\section*{Thouless stability matrix of jellium: singlet and triplet blocks}

\subsection*{Premises and conventions}

We use Hartree atomic units. $N$ electrons move in a periodic cube of side $L$ and volume $\Omega=L^3$, on a rigid uniform background that makes the cell neutral. The density parameter $r_s$ is defined by $\Omega/N=4\pi r_s^3/3$. The basis consists of plane waves with wave vector $\mathbf k\in(2\pi/L)\mathbb Z^3$ and spin $\sigma$. The Hamiltonian is
\begin{equation}
H=\sum_{\mathbf k\sigma}\frac{k^2}{2}c^\dagger_{\mathbf k\sigma}c_{\mathbf k\sigma}
+\frac12\sum_{\mathbf q\mathbf k\mathbf k'\sigma\sigma'}V(\mathbf q)\,
c^\dagger_{\mathbf k+\mathbf q,\sigma}c^\dagger_{\mathbf k'-\mathbf q,\sigma'}c_{\mathbf k'\sigma'}c_{\mathbf k\sigma},
\end{equation}
with $V(\mathbf q)=4\pi/(\Omega q^2)$ for $\mathbf q\neq0$ and $V(0)=0$. Another value of $V(0)$ would add the constant $V(0)N(N-1)/2$ to $H$. The interaction of each electron with its own periodic images is also a constant. Neither changes an energy difference at fixed $N$ and $L$, and both are left out.

The reference determinant $|0\rangle$ fills both spin states of every wave vector in a closed-shell set $F=\{\mathbf k:|\mathbf k|\le k_F\}$. Hence $F=-F$, and every empty state has a larger kinetic energy than every occupied state. Indices $i,j$ label occupied spin orbitals and $a,b$ empty ones. We ask whether $|0\rangle$ is a local minimum of the energy among all $N$-electron determinants, with complex and non-collinear orbitals allowed.

The two-electron integrals are
\begin{equation}\label{eq:int}
\langle12|34\rangle=V(\mathbf k_1-\mathbf k_3)\,\delta_{\mathbf k_1+\mathbf k_2,\mathbf k_3+\mathbf k_4}\,\delta_{\sigma_1\sigma_3}\delta_{\sigma_2\sigma_4},
\end{equation}
and $\langle12\|34\rangle=\langle12|34\rangle-\langle12|43\rangle$. The Fock matrix is the kinetic energy plus $\sum_i\langle1i\|2i\rangle$. The Kronecker symbols in \eqref{eq:int} make it diagonal, so $|0\rangle$ solves the Hartree--Fock equations at every $r_s$. The direct term vanishes because $V(0)=0$, which leaves the orbital energies
\begin{equation}\label{eq:eps}
\varepsilon_{\mathbf k}=\frac{k^2}{2}-J(\mathbf k),\qquad J(\mathbf k)=\sum_{\mathbf k'\in F}V(\mathbf k-\mathbf k').
\end{equation}

\subsection*{Second variation of the energy}

By Thouless's theorem, every determinant that is not orthogonal to $|0\rangle$ is proportional to
\begin{equation}
|z\rangle=e^{Z}|0\rangle,\qquad Z=\sum_{ai}z_{ai}\,c^\dagger_ac_i ,
\end{equation}
with complex amplitudes $z_{ai}$. Put $E_0=\langle0|H|0\rangle$ and $H'=H-E_0$, so that $E(z)-E_0=\langle z|H'|z\rangle/\langle z|z\rangle$. Expand the exponential in the numerator. The term of order zero vanishes by the definition of $H'$. The linear terms contain the Fock elements between occupied and empty orbitals, which are zero. The numerator thus starts at second order, and the norm $1+O(z^2)$ does not affect that order:
\begin{equation}
E(z)-E_0=\langle0|Z^\dagger H'Z|0\rangle+\tfrac12\left[\langle0|(Z^\dagger)^2H'|0\rangle+\text{c.c.}\right]+O(z^3).
\end{equation}
The Slater--Condon rules give the elements between two single excitations, and between a double excitation and $|0\rangle$:
\begin{equation}\label{eq:AB}
A_{ai,bj}=(\varepsilon_a-\varepsilon_i)\delta_{ab}\delta_{ij}+\langle aj\|ib\rangle,\qquad
B_{ai,bj}=\langle ab\|ij\rangle .
\end{equation}
$A$ is Hermitian and $B$ is symmetric. The second-order energy is
\begin{equation}\label{eq:E2}
E_2=z^\dagger Az+\tfrac12\left(z^\dagger Bz^*+\text{c.c.}\right)
=\frac12\begin{pmatrix}z\\z^*\end{pmatrix}^{\!\dagger}\mathcal M\begin{pmatrix}z\\z^*\end{pmatrix},\qquad
\mathcal M=\begin{pmatrix}A&B\\B^*&A^*\end{pmatrix}.
\end{equation}

Vectors of the special form $(z,z^*)$ suffice to probe the sign of $\mathcal M$. Any vector can be written as $(z_1,z_1^*)+\mathrm i(z_2,z_2^*)$. The element of $\mathcal M$ between $(z_1,z_1^*)$ and $(z_2,z_2^*)$ is real, so the cross terms cancel and the quadratic form equals $2E_2(z_1)+2E_2(z_2)$. A negative eigenvalue of $\mathcal M$ therefore yields a direction in which the energy falls. Thus $\mathcal M\ge0$ is necessary for a local minimum, and a positive definite $\mathcal M$ is sufficient.

\subsection*{Momentum blocks}

A particle--hole pair has a hole at $\mathbf k$ and a particle at $\mathbf k+\mathbf q$. At transfer $\mathbf q$ the allowed holes form the set
\begin{equation}
D_{\mathbf q}=\{\mathbf k\in F:\ \mathbf k+\mathbf q\notin F\}.
\end{equation}
It is empty for $\mathbf q=0$. For $\mathbf q\ne0$ it contains any $\mathbf k\in F$ that maximises $\mathbf k\cdot\mathbf q$. Since $F=-F$, we have $D_{-\mathbf q}=-D_{\mathbf q}$.

Let the pair $(a,i)$ have hole $\mathbf k$ and transfer $\mathbf q$. Momentum conservation in $\langle aj\|ib\rangle$ forces the pair $(b,j)$ to have the same transfer. With its hole at $\mathbf k'\in D_{\mathbf q}$, equation \eqref{eq:int} gives
\begin{equation}\label{eq:elA}
\langle aj|ib\rangle=V(\mathbf q)\,\delta_{\sigma_a\sigma_i}\delta_{\sigma_b\sigma_j},\qquad
\langle aj|bi\rangle=V(\mathbf k-\mathbf k')\,\delta_{\sigma_a\sigma_b}\delta_{\sigma_i\sigma_j}.
\end{equation}
In $\langle ab\|ij\rangle$ the two transfers must add to zero. Write the hole of $(b,j)$ as $-\mathbf k'$ and its particle as $-\mathbf k'-\mathbf q$, again with $\mathbf k'\in D_{\mathbf q}$. Then
\begin{equation}\label{eq:elB}
\langle ab|ij\rangle=V(\mathbf q)\,\delta_{\sigma_a\sigma_i}\delta_{\sigma_b\sigma_j},\qquad
\langle ab|ji\rangle=V(\mathbf k+\mathbf k'+\mathbf q)\,\delta_{\sigma_a\sigma_j}\delta_{\sigma_b\sigma_i}.
\end{equation}
So $\mathcal M$ splits into independent blocks, one for each pair $\{\mathbf q,-\mathbf q\}$, and the single set $D_{\mathbf q}$ labels both halves of a block. On this set define the column $u$ with all entries $1$ and the real symmetric matrices
\begin{equation}\label{eq:DWX}
\begin{aligned}
\Delta_{\mathbf k\mathbf k'}&=(\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_{\mathbf k})\,\delta_{\mathbf k\mathbf k'},&
W_{\mathbf k\mathbf k'}&=V(\mathbf k-\mathbf k'),\\
K_{\mathbf k\mathbf k'}&=\tfrac12\left(|\mathbf k+\mathbf q|^2-k^2\right)\delta_{\mathbf k\mathbf k'},&
X_{\mathbf k\mathbf k'}&=V(\mathbf k+\mathbf k'+\mathbf q).
\end{aligned}
\end{equation}
$K$ is the kinetic part of $\Delta$, and its diagonal is positive by the closed-shell premise. The entries of $W$ are non-negative. The entries of $X$ are strictly positive, because $\mathbf k+\mathbf k'+\mathbf q=0$ would equate the empty wave vector $\mathbf k+\mathbf q$ with the occupied one $-\mathbf k'$.

\subsection*{Spin blocks}

For given $\mathbf q$ and $\mathbf k$ the four amplitudes form a $2\times2$ matrix $\hat z$, with the particle spin as row index and the hole spin as column index. Expand it in the unit matrix $\tau^0$ and the Pauli matrices $\tau^{1,2,3}$:
\begin{equation}
\hat z=\frac1{\sqrt2}\sum_{\mu=0}^3z_\mu\tau^\mu,\qquad \operatorname{tr}(\tau^\mu\tau^\nu)=2\delta_{\mu\nu}.
\end{equation}
Under spin rotations $z_0$ is invariant (singlet), and $z_1,z_2,z_3$ rotate as a vector (triplet). Let $\hat z$ belong to $(a,i)$ and $\hat z'$ to $(b,j)$. The spin sums in \eqref{eq:E2}, with \eqref{eq:elA} and \eqref{eq:elB}, become traces:
\begin{equation}
\begin{aligned}
A,\ \text{direct:}&\quad \operatorname{tr}\hat z^\dagger\operatorname{tr}\hat z'=2z_0^*z_0',\\
A,\ \text{exchange and }\Delta:&\quad \operatorname{tr}(\hat z^\dagger\hat z')=\textstyle\sum_\mu z_\mu^*z_\mu',\\
B,\ \text{direct:}&\quad (\operatorname{tr}\hat z\operatorname{tr}\hat z')^*=2z_0^*z_0'^*,\\
B,\ \text{exchange:}&\quad [\operatorname{tr}(\hat z\hat z')]^*=\textstyle\sum_\mu z_\mu^*z_\mu'^*.
\end{aligned}
\end{equation}
Different $\mu$ do not mix. The exchange terms are the same in all four channels, and the direct terms enter the singlet with a factor $2$:
\begin{equation}\label{eq:ABmu}
A^\mu=\Delta-W+2\delta_{\mu0}V(\mathbf q)\,uu^T,\qquad
B^\mu=-X+2\delta_{\mu0}V(\mathbf q)\,uu^T .
\end{equation}

Collect the amplitudes of one channel in the columns $x_{\mathbf k}=z_\mu(\mathbf q,\mathbf k)$ and $y_{\mathbf k}=z_\mu(-\mathbf q,-\mathbf k)^*$. Inversion symmetry gives the transfers $\mathbf q$ and $-\mathbf q$ the same matrices. The $B$ term of \eqref{eq:E2} occurs for both orders of the two transfers, which cancels its factor $\frac12$. One block therefore contributes
\begin{equation}
\begin{aligned}
E_2^{\mu}&=x^\dagger A^\mu x+y^\dagger A^\mu y+x^\dagger B^\mu y+y^\dagger B^\mu x\\
&=f^\dagger(A^\mu+B^\mu)f+g^\dagger(A^\mu-B^\mu)g,
\end{aligned}
\end{equation}
where $f=(x+y)/\sqrt2$ and $g=(x-y)/\sqrt2$ are independent complex columns. Stability thus depends on three matrices at each transfer. These are the triplet sum $M_T=A^\mu+B^\mu$ for $\mu=1,2,3$, the singlet sum $M_S=A^0+B^0$, and the difference $M_-=A^\mu-B^\mu$, from which the direct term cancels in every channel:
\begin{equation}\label{eq:main}
\begin{aligned}
(M_T)_{\mathbf k\mathbf k'}&=(\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_{\mathbf k})\delta_{\mathbf k\mathbf k'}-V(\mathbf k-\mathbf k')-V(\mathbf k+\mathbf k'+\mathbf q),\\
(M_S)_{\mathbf k\mathbf k'}&=(M_T)_{\mathbf k\mathbf k'}+4(uu^T)_{\mathbf k\mathbf k'}V(\mathbf q),\\
(M_-)_{\mathbf k\mathbf k'}&=(\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_{\mathbf k})\delta_{\mathbf k\mathbf k'}-V(\mathbf k-\mathbf k')+V(\mathbf k+\mathbf k'+\mathbf q).
\end{aligned}
\end{equation}
The difference $M_S-M_T=4(uu^T)V(\mathbf q)$ is a positive semidefinite matrix of rank one. A local minimum requires all three matrices to be non-negative at every $\mathbf q\neq0$.

To identify the distortions, define the Fourier components of the number density ($\mu=0$) and of the spin density ($\mu=1,2,3$):
\begin{equation}
\rho_\mu(\mathbf q)=\sum_{\mathbf k\sigma\sigma'}\tau^\mu_{\sigma\sigma'}\,c^\dagger_{\mathbf k\sigma}c_{\mathbf k+\mathbf q,\sigma'} .
\end{equation}
This operator removes a pair of transfer $\mathbf q$ or creates one of transfer $-\mathbf q$. To first order its expectation value is
\begin{equation}\label{eq:rho}
\langle0|\rho_\mu Z|0\rangle+\langle0|Z^\dagger\rho_\mu|0\rangle=\sqrt2\,u^T(x+y)=2\,u^Tf .
\end{equation}
A singlet $f$ with $u^Tf\ne0$ is a charge-density wave, and a triplet $f$ with $u^Tf\ne0$ is a spin-density wave. The columns $g$ modulate neither density at first order. The extra singlet energy $4|u^Tf|^2V(\mathbf q)=V(\mathbf q)|\langle\rho_0(\mathbf q)\rangle|^2$ is the Hartree energy of the charge wave.

\subsection*{The triplet block has the lowest eigenvalue}

Let $\lambda_T$, $\lambda_S$ and $\lambda_-$ be the lowest eigenvalues of the three matrices at one transfer. The off-diagonal entries of $M_T$ are strictly negative. For a large enough constant $c$, all entries of $c\,\mathbf 1-M_T$ are therefore positive. By the Perron--Frobenius theorem $\lambda_T$ is a simple eigenvalue of $M_T$, and its normalised eigenvector $v$ can be chosen with all components positive. In particular $u^Tv>0$, so by \eqref{eq:rho} the softest triplet distortion is a spin-density wave.

Let $w$ be a real normalised lowest eigenvector of $M_S$. The variational principle gives
\begin{equation}
\lambda_S=w^TM_Tw+4(u^Tw)^2V(\mathbf q)\ge\lambda_T .
\end{equation}
Equality would need both $w=\pm v$ and $u^Tw=0$, which contradicts $u^Tv>0$.

Next let $w$ be a real normalised lowest eigenvector of $M_-$, and let $\bar w$ have the components $|w_{\mathbf k}|$. Since $\lambda_T\le\bar w^TM_T\bar w$,
\begin{equation}
\lambda_--\lambda_T\ge\sum_{\mathbf k\mathbf k'}\Big[W_{\mathbf k\mathbf k'}\big(|w_{\mathbf k}w_{\mathbf k'}|-w_{\mathbf k}w_{\mathbf k'}\big)+X_{\mathbf k\mathbf k'}\big(|w_{\mathbf k}w_{\mathbf k'}|+w_{\mathbf k}w_{\mathbf k'}\big)\Big].
\end{equation}
Every term is non-negative, and the diagonal terms add up to $2\sum_{\mathbf k}X_{\mathbf k\mathbf k}w_{\mathbf k}^2>0$. Hence, at every transfer and every density,
\begin{equation}\label{eq:order}
\lambda_T<\lambda_S,\qquad \lambda_T<\lambda_- .
\end{equation}
The sign of $\lambda_T$ alone decides whether the block $\{\mathbf q,-\mathbf q\}$ is stable.

\subsection*{A lower bound from row sums}

Complete the row sums of $W$ and $X$ to sums over $F$, using \eqref{eq:eps} and $F=-F$. With $G=F\setminus D_{\mathbf q}$,
\begin{equation}
\begin{aligned}
(Wu)_{\mathbf k}&=J(\mathbf k)-\sum_{\mathbf k'\in G}V(\mathbf k-\mathbf k'),\\
(Xu)_{\mathbf k}&=J(\mathbf k+\mathbf q)-\sum_{\mathbf k'\in G}V(\mathbf k+\mathbf k'+\mathbf q).
\end{aligned}
\end{equation}
The set $G$ consists of those $\mathbf k'$ for which both $\mathbf k'$ and $\mathbf k'+\mathbf q$ are occupied. The map $\mathbf k'\to-\mathbf k'-\mathbf q$ permutes $G$ and turns one subtracted sum into the other, so the two are equal. Therefore $(W-X)u=(\Delta-K)u$, which gives
\begin{equation}\label{eq:rows}
M_-u=Ku,\qquad M_Tu=Ku-2Xu .
\end{equation}
Now $\lambda_T=v^TM_Tu/v^Tu$ is an average of the row sums of $M_T$ with the positive weights $v_{\mathbf k}$. Together with $(Xu)_{\mathbf k}\le J(\mathbf k+\mathbf q)$ this yields
\begin{equation}\label{eq:bound}
\lambda_T\ge\min_{\mathbf k\in D_{\mathbf q}}\left[K_{\mathbf k\mathbf k}-2J(\mathbf k+\mathbf q)\right].
\end{equation}
As $|\mathbf q|\to\infty$, $K_{\mathbf k\mathbf k}$ grows without limit and $J(\mathbf k+\mathbf q)$ tends to zero. At any given density the number of unstable transfers is therefore finite.

\subsection*{Dependence on density}

Keep $N$ fixed and write $\mathbf k=2\pi\mathbf n/L$, $\mathbf q=2\pi\mathbf m/L$ with integer vectors $\mathbf n,\mathbf m$. Then $V(\mathbf q)=1/(\pi Lm^2)$ and $K=(2\pi^2/L^2)\kappa$, where $\kappa$ is diagonal with the positive entries $m^2+2\mathbf n\cdot\mathbf m$. A tilde denotes multiplication by $\pi L$, so that $\tilde J$, $\tilde W$ and $\tilde X$ do not depend on $L$. For $\alpha=T,S,-$,
\begin{equation}\label{eq:scale}
M_\alpha=\frac{\eta\kappa-C_\alpha}{\pi L},\qquad
\eta=\frac{2\pi^3}{L}=\frac{\eta_1}{r_s},\qquad
\eta_1=2\pi^3\left(\frac{3}{4\pi N}\right)^{1/3},
\end{equation}
with the density-independent matrices
\begin{equation}\label{eq:C}
\begin{aligned}
C_T&=\operatorname{diag}\big[\tilde J(\mathbf n+\mathbf m)-\tilde J(\mathbf n)\big]+\tilde W+\tilde X,\\
C_S&=C_T-\frac{4}{m^2}uu^T,\qquad C_-=C_T-2\tilde X .
\end{aligned}
\end{equation}
Let $\eta_\alpha$ be the largest eigenvalue of $\kappa^{-1/2}C_\alpha\kappa^{-1/2}$. Multiplying \eqref{eq:scale} on both sides by $\kappa^{-1/2}$ shows that $M_\alpha$ is positive definite for $\eta>\eta_\alpha$ and has a negative eigenvalue for $\eta<\eta_\alpha$. If $\eta_\alpha>0$, the matrix has the single threshold
\begin{equation}\label{eq:thr}
r_\alpha(\mathbf q)=\eta_1/\eta_\alpha ,
\end{equation}
and is unstable for all larger $r_s$. If $\eta_\alpha\le0$, we set $r_\alpha=\infty$.

By \eqref{eq:rows}, $u^TC_Tu=2u^T\tilde Xu>0$. Hence $\eta_T>0$, and every transfer has a finite triplet threshold. At that threshold $\lambda_T=0$, and \eqref{eq:order} shows that $M_S$ and $M_-$ are still positive definite. Thus
\begin{equation}\label{eq:rorder}
r_T(\mathbf q)<r_S(\mathbf q),\qquad r_T(\mathbf q)<r_-(\mathbf q).
\end{equation}
As $r_s$ grows, the spin instability precedes the charge instability at every transfer. The determinant is a strict local minimum for $r_s<r_c=\min_{\mathbf q}r_T(\mathbf q)$ and is not a local minimum for $r_s>r_c$. By \eqref{eq:bound} this minimum over $\mathbf q$ is attained, so $r_c>0$.

\subsection*{Time-dependent Hartree--Fock frequencies}

Time-dependent Hartree--Fock (TDHF) theory makes the action stationary among determinants, with the Lagrangian
\begin{equation}
\begin{aligned}
\mathcal L&=\frac{\mathrm i}{2}\,\frac{\langle z|\partial_t z\rangle-\text{c.c.}}{\langle z|z\rangle}-E(z)\\
&=\frac{\mathrm i}{2}\left(z^\dagger\dot z-\dot z^\dagger z\right)-E_0-E_2+O(z^3).
\end{aligned}
\end{equation}
Varying $z^*$ in the quadratic part gives the linear equation $\mathrm i\dot z=Az+Bz^*$. In one block this equation and its complex conjugate read
\begin{equation}
\mathrm i\dot x=A^\mu x+B^\mu y,\qquad -\mathrm i\dot y=B^\mu x+A^\mu y .
\end{equation}
Their difference and sum are $\mathrm i\dot f=M_-g$ and $\mathrm i\dot g=M_\alpha f$, with $\alpha=S$ for the singlet and $\alpha=T$ for the triplet. For a time dependence $e^{-\mathrm i\omega t}$, eliminating $g$ leaves
\begin{equation}\label{eq:tdhf}
M_-M_\alpha f=\omega^2f .
\end{equation}

Suppose $r_s<r_-(\mathbf q)$, so that $M_-$ is positive definite. Then $M_-M_\alpha$ is similar to the real symmetric matrix $M_-^{1/2}M_\alpha M_-^{1/2}$, and every $\omega^2$ is real. By Sylvester's law of inertia this matrix has as many negative, zero and positive eigenvalues as $M_\alpha$. Each negative eigenvalue of $M_\alpha$ thus corresponds to one imaginary pair $\omega=\pm\mathrm i|\omega|$, of which one member grows as $e^{|\omega|t}$.

By \eqref{eq:rorder} the supposition holds at the triplet threshold. The lowest triplet value $\omega_T^2$ is therefore positive for $r_s<r_T$, zero at $r_T$, and negative for $r_T<r_s<r_-$. The onset of the spin instability coincides with the appearance of an imaginary TDHF frequency.

\subsection*{Illustration: the 14-electron cell}

For $N=14$ the occupied vectors are $\mathbf n=0$ and the six unit vectors $\pm\mathbf e_x,\pm\mathbf e_y,\pm\mathbf e_z$. Here $L=3.885\,r_s$ and $\eta_1=15.96$. The exchange sum $\tilde J(\mathbf n)$ adds $|\mathbf n-\mathbf n'|^{-2}$ over the occupied $\mathbf n'\ne\mathbf n$. This gives $\tilde J(000)=6$, $\tilde J(100)=3.25$, $\tilde J(110)=3.567$, $\tilde J(111)=7/3$, $\tilde J(200)=2.161$ and $\tilde J(211)=1.213$.

Transfers related by a cubic symmetry have the same spectrum. Five classes have $m^2\le5$, and \eqref{eq:C} and \eqref{eq:thr} give their triplet thresholds:
\begin{center}
\begin{tabular}{cccc}
$\mathbf m$ & size of $D_{\mathbf q}$ & $\eta_T$ & $r_T$\\ \hline
$(1,0,0)$ & 5 & 3.600 & 4.43\\
$(1,1,0)$ & 5 & 0.995 & 16.04\\
$(1,1,1)$ & 7 & 4.307 & 3.71\\
$(2,0,0)$ & 6 & 0.448 & 35.66\\
$(2,1,0)$ & 7 & 2.152 & 7.42
\end{tabular}
\end{center}

The bound \eqref{eq:bound} covers all transfers with $m^2\ge6$. Let $\ell$ be the largest modulus of a component of $\mathbf m$, so that the diagonal entries of $\kappa$ are at least $m^2-2\ell$. This is at least $2$ for $\ell\le2$, and at least $\ell(\ell-2)\ge3$ for $\ell\ge3$. Every particle then has $|\mathbf n+\mathbf m|^2\ge3$. Such a lattice point is either of type $(2,0,0)$, or its squared distance from each of the seven occupied points is at least $2$. In both cases $\tilde J\le7/2$. Hence $\pi L\lambda_T\ge2\eta-7$, and these transfers are stable for $r_s<2\eta_1/7=4.56$. This exceeds the smallest threshold in the table, so the first instability has $\mathbf m=(1,1,1)$, up to cubic symmetry.

At this transfer the eigenvector $v$ is simple and positive, so it is invariant under permutations of the axes. It lies in the space spanned by the hole at $0$, the normalised sum of the three holes $-\mathbf e$, and the normalised sum of the three holes $+\mathbf e$. In this basis $\kappa=\operatorname{diag}(3,1,5)$ and
\begin{equation}
C_T=\begin{pmatrix}
-3.333&2.598&2.021\\
2.598&3.650&1.983\\
2.021&1.983&-0.724
\end{pmatrix}.
\end{equation}
The central entry, for example, is $\tilde J(110)-\tilde J(100)$ plus $\frac12+\frac12$ from $\tilde W$ and $\frac13+1+1$ from $\tilde X$. The largest root of $\det(\eta\kappa-C_T)=0$ is $\eta_T=4.307$, which gives $r_c=3.71$. At the same transfer the full $7\times7$ matrices give $r_-=31.2$ and $r_S=50.0$, in agreement with \eqref{eq:rorder}.

For $\mathbf m=(1,1,1)$, equations \eqref{eq:scale} and \eqref{eq:tdhf} give the following lowest eigenvalues, in hartree, and lowest squared triplet frequency, in hartree$^2$:
\begin{center}
\begin{tabular}{ccccc}
$r_s$ & $\lambda_T$ & $\lambda_S$ & $\lambda_-$ & $\omega_T^2$\\ \hline
1 & 0.9892 & 1.3313 & 1.2680 & 1.37571\\
2 & 0.1601 & 0.3365 & 0.3070 & 0.05893\\
3 & 0.0301 & 0.1504 & 0.1319 & 0.00518\\
4 & -0.0072 & 0.0847 & 0.0717 & -0.00073\\
5 & -0.0205 & 0.0541 & 0.0442 & -0.00139
\end{tabular}
\end{center}
Between $r_s=3$ and $r_s=4$, $\lambda_T$ and $\omega_T^2$ change sign together, while $\lambda_S$ and $\lambda_-$ stay positive. The plane-wave determinant of this cell is a strict local minimum for $r_s<3.71$. Beyond that value a spin-density wave with $\mathbf q=(2\pi/L)(\pm1,\pm1,\pm1)$ lowers its energy.

The triplet curve alone crosses zero, at $r_c=3.71$, in the plot of the three lowest eigenvalues against $r_s$ for $N=14$ and $\mathbf m=(1,1,1)$. The curves $\lambda_S$ and $\lambda_-$ lie above $\lambda_T$ throughout, as \eqref{eq:order} requires. They too fall as $r_s$ grows, but reach zero only at $r_S=50.0$ and $r_-=31.2$, far beyond the range shown.

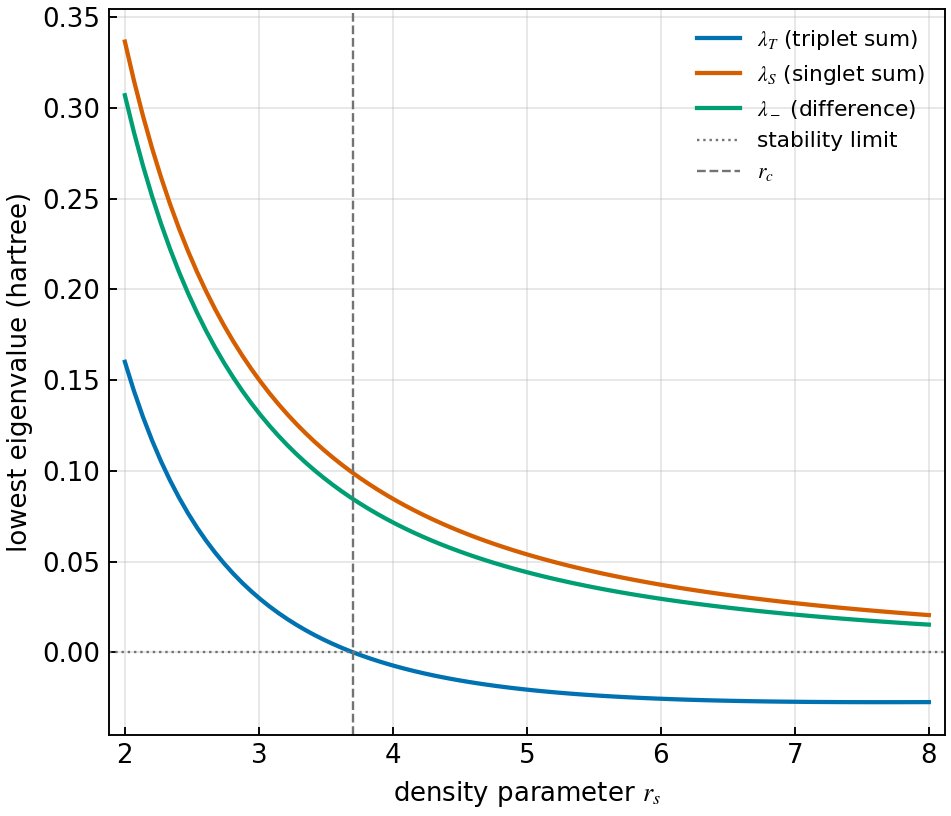

